Power law and saturation from dispersed bond energies: a four-group model

Premises

A polysilicon film has N₀ hydrogen-passivated silicon bonds per unit area of grain boundary. Temperature T and hot-carrier stress are constant. Each bond breaks independently and stays broken, and each broken bond counts as one trap. No bond is broken at t = 0. A bond with barrier E breaks at the rate

k(E) = ν exp(−E/kT),

where ν is the attempt frequency, k in kT is the Boltzmann constant, and E is the activation energy that remains under the stress. Bonds with one barrier therefore have the broken fraction 1 − exp(−k(E)t).

The general statement

The barriers are distributed as the derivative of a Fermi function:

g(E) = (1/σ) e^z / (1 + e^z)², with z = (E − E₀)/σ.

Here σ is a scale parameter; the standard deviation is πσ/√3. The share of bonds with barriers below E is

G(E) = 1 / (1 + exp(−(E − E₀)/σ)).

The integrals over E run along the whole real axis.

At time t the product k(E)t equals 1 at the demarcation energy E_d = kT ln(νt). Counting every bond below E_d as broken and every bond above it as intact gives N_it/N₀ = G(E_d), which is

N_it/N₀ = 1 / (1 + (t/τ)^(−n)), n = kT/σ, τ = (1/ν) exp(E₀/kT).   (1)

The full first-order count justifies this step. Write 1 − exp(−kt) as the integral of e^(−y) from y = 0 to kt. The condition y < kt means E < E_d − kT ln y, so exchanging the order of integration gives

N_it/N₀ = ∫₀^∞ e^(−y) dy / (1 + y^n (t/τ)^(−n)).   (2)

Let n → 0 at fixed (t/τ)^n. Then y^n → 1 for every y > 0, and the integrand stays below e^(−y). By dominated convergence, (2) tends to (1). This is the meaning of the premise σ ≫ kT.

Four groups of bonds

Two points fix a slope, and a third tests whether the slope is constant. Three test times need three cuts on the barrier axis, hence four groups. Place the cuts at E₀ − Δ, E₀ and E₀ + Δ. Give all bonds of one slice a single barrier, and give each group the share that g(E) assigns to its slice. With q = exp(−Δ/σ):

Group | Barrier | Share of bonds
1 | E₀ − 3Δ/2 | a = q/(1 + q)
2 | E₀ − Δ/2 | b = (1 − q)/(2(1 + q))
3 | E₀ + Δ/2 | b
4 | E₀ + 3Δ/2 | a

The shares add up to 1. With r = exp(Δ/kT), the products kτ of the four groups are r^(3/2), r^(1/2), r^(−1/2) and r^(−3/2). The closed solution is

N_it/N₀ = 1 − a[exp(−r^(3/2) t/τ) + exp(−r^(−3/2) t/τ)] − b[exp(−r^(1/2) t/τ) + exp(−r^(−1/2) t/τ)].   (3)

It starts at 0 and saturates at 1.

Where the model meets the law

Take the times t_m = τ r^m with m = −1, 0, 1. Their demarcation energies are E₀ + mΔ, so they coincide with the cuts. Adding the shares of the groups below each cut gives

m = −1: a = q/(1 + q)
m = 0: a + b = 1/2
m = 1: a + 2b = 1/(1 + q)

All three are 1/(1 + q^m). Since (t_m/τ)^(−n) = exp(−mΔ/σ) = q^m, law (1) gives the same values. At these times the demarcation count of four groups equals the general law exactly, for any Δ > 0.

The power law is visible in the ratio of broken to intact bonds:

ln[N_it/(N₀ − N_it)] = mΔ/σ, while ln(t_m/τ) = mΔ/kT.

The three points lie on a straight line through the origin with slope kT/σ = n.

The kinetic solution (3) differs from the demarcation count by a bounded amount. At t_m, groups below the cut have kt ≥ r^(1/2), and their intact fraction is exp(−kt) ≤ 1/(kt) ≤ r^(−1/2). Groups above the cut have kt ≤ r^(−1/2), and their broken fraction is 1 − exp(−kt) ≤ kt ≤ r^(−1/2). The two deviations have opposite signs and the shares add up to 1, so

|solution (3) − law (1)| ≤ r^(−1/2) = exp(−Δ/2kT) at t = t_m.

At fixed Δ/σ this bound vanishes as kT/σ → 0. The model thus reaches the law at the three times under the same premise as the full distribution.

Numbers

The temperature is 400 K. The assumed model parameters are ν = 10¹³ s⁻¹, E₀ = 1.1 eV, σ = 0.2 eV and Δ = 0.3 eV. They give:

kT = 0.0345 eV
n = 0.172
τ = 7.23 s
barriers: 0.650, 0.950, 1.25 and 1.55 eV
shares: a = 0.182, b = 0.318

The table lists N_it/N₀. The law column is also the demarcation count of the four groups.

m | t_m in s | Law (1) | Four groups, (3) | Full distribution, (2)
−1 | 0.00120 | 0.1824 | 0.1865 | 0.2000
0 | 7.23 | 0.5000 | 0.5041 | 0.5243
1 | 4.36 × 10⁴ | 0.8176 | 0.8199 | 0.8297

The bound r^(−1/2) is 0.0129, and all three deviations of the four-group solution from the law lie within it. The slope of ln[N_it/(N₀ − N_it)] against ln t, taken from the four-group solution, is 0.171 between the first two times and 0.172 between the last two. The law gives n = 0.172.

Reading the general law through the model

Law (1) has the logarithmic slope

d ln N_it / d ln t = n(1 − N_it/N₀).

For (t/τ)^n ≪ 1 it becomes the power law N_it ≈ N₀(t/τ)^n. For (t/τ)^n ≫ 1 it saturates at N₀. The condition for the power law concerns (t/τ)^n, not t/τ alone: at m = −1 the time ratio t/τ is 1.66 × 10⁻⁴, but (t/τ)^n is 0.223, and the logarithmic slope is 0.818 n.

Four groups reproduce the law at the three cuts, not at every time. Between two cuts the demarcation count is a staircase with a step at each barrier, while the law rises continuously. At t = τr² all four barriers lie below E_d and the count is 1, whereas the law gives 0.953. The difference, 0.0474, is the share of the continuous distribution above E₀ + 2Δ, which the model has moved down to the barrier of group 4.

Time t runs along the logarithmic axis of the figure, which shows N_it/N₀ from law (1) and from the four-group solution (3) at fixed T = 400 K, ν = 10¹³ s⁻¹, E₀ = 1.1 eV, σ = 0.2 eV and Δ = 0.3 eV. The kinetic solution rises in four rounded steps around the smooth curve of the law, and on the plateaus between the steps the two curves nearly coincide at the marked times t_m.

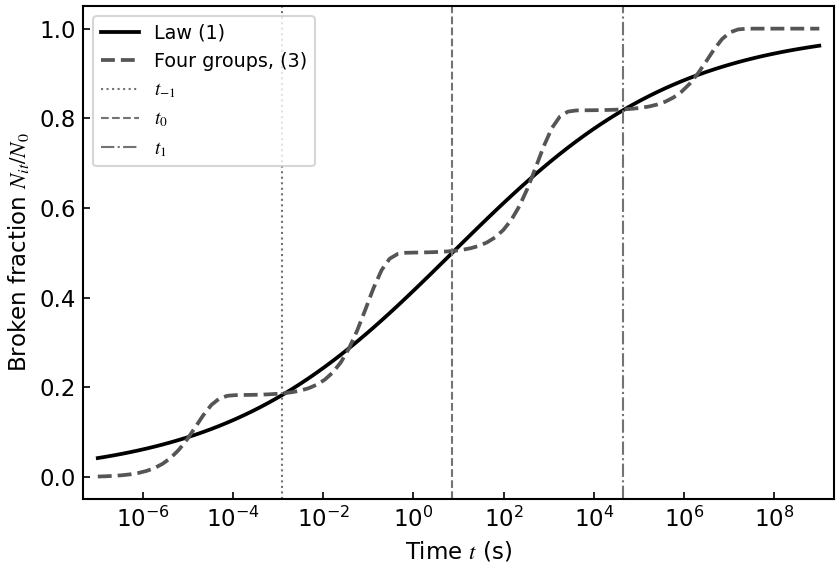

The continuous distribution also assigns the share 0.00407 to negative barriers at these parameters. The four-group model has none, since its lowest barrier is positive.